Two methods can solve the same least-squares problem and still reach different answers on a computer, because they store different data. Reduced rank extrapolation (RRE) combines the iterates of a plain self-consistency loop afterwards; DIIS feeds each combination back into the loop. The test case is a linear model of 200 sites in a chain, with simple mixing. Here, in exact arithmetic, both methods give the GMRES iterate, which has the smallest residual available at each step. The columns in panel (a) are differences between successive residuals, scaled to unit length.

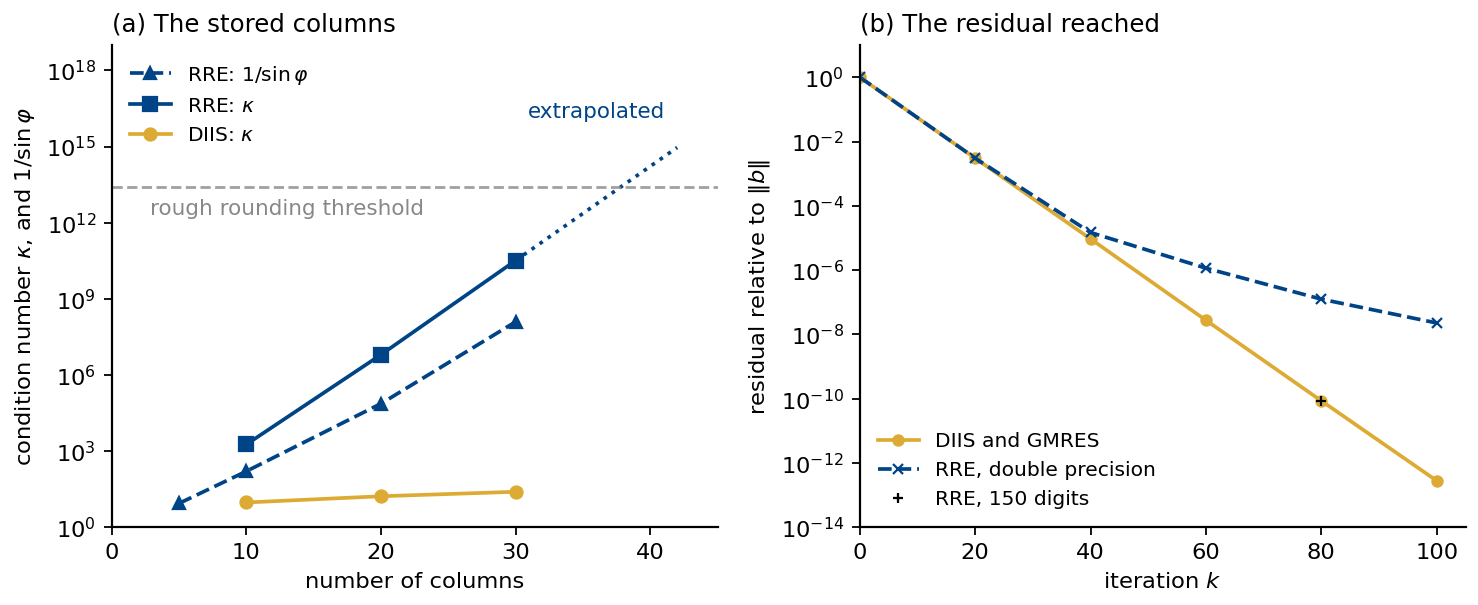

**1. Start with one angle.** Follow the blue triangles. Here $\varphi$ is the angle between the newest column and the span of all older ones, so $\sin\varphi$ is the share of the column that is new. From 10 to 30 columns, $1/\sin\varphi$ climbs by about six decades. That is $10^{6/20}\approx2$ per column: each added column brings roughly half the new share of the one before. The plain loop keeps applying the same map, which turns its residuals towards the dominant modes.

**2. Go from one angle to the whole set.** The condition number $\kappa$ is the ratio of largest to smallest singular value of the columns. One small angle already forces $\kappa\ge1/\sin\varphi$, so the squares must lie above the triangles. The yellow circles show the alternative: at this mixing strength, feedback keeps supplying DIIS with substantially new directions.

**3. Turn conditioning into a prediction.** The grey line marks roughly where double-precision rounding swamps the smallest singular value. The dotted line continues the last measured slope of the squares. Read the column number at which the two cross. Iteration $k$ uses $k$ columns, so you can carry that number straight over to the horizontal axis of panel (b).

**4. Check it against the residuals.** In panel (b), $\|b\|$ is the size of the initial residual. Compare the blue crosses with the yellow circles on either side of your number: they coincide at the marker before it and have just begun to part at the marker after it. The prediction is consistent with this, though the markers cannot fix the onset more closely.

**5. Read the gap sideways.** A vertical gap gives lost accuracy; a horizontal one gives lost work. From the last blue cross, move left at constant height until you meet the yellow line. DIIS had reached that residual about 40 iterations earlier.

**6. Use the control point.** Find the small black plus. It is RRE again, on the same chain, but computed with 150 digits. Its height tells you whether the gap at that $k$ belongs to the method or to the arithmetic. It puts the blame on finite precision, without separating rounding in the stored columns from rounding in the solver.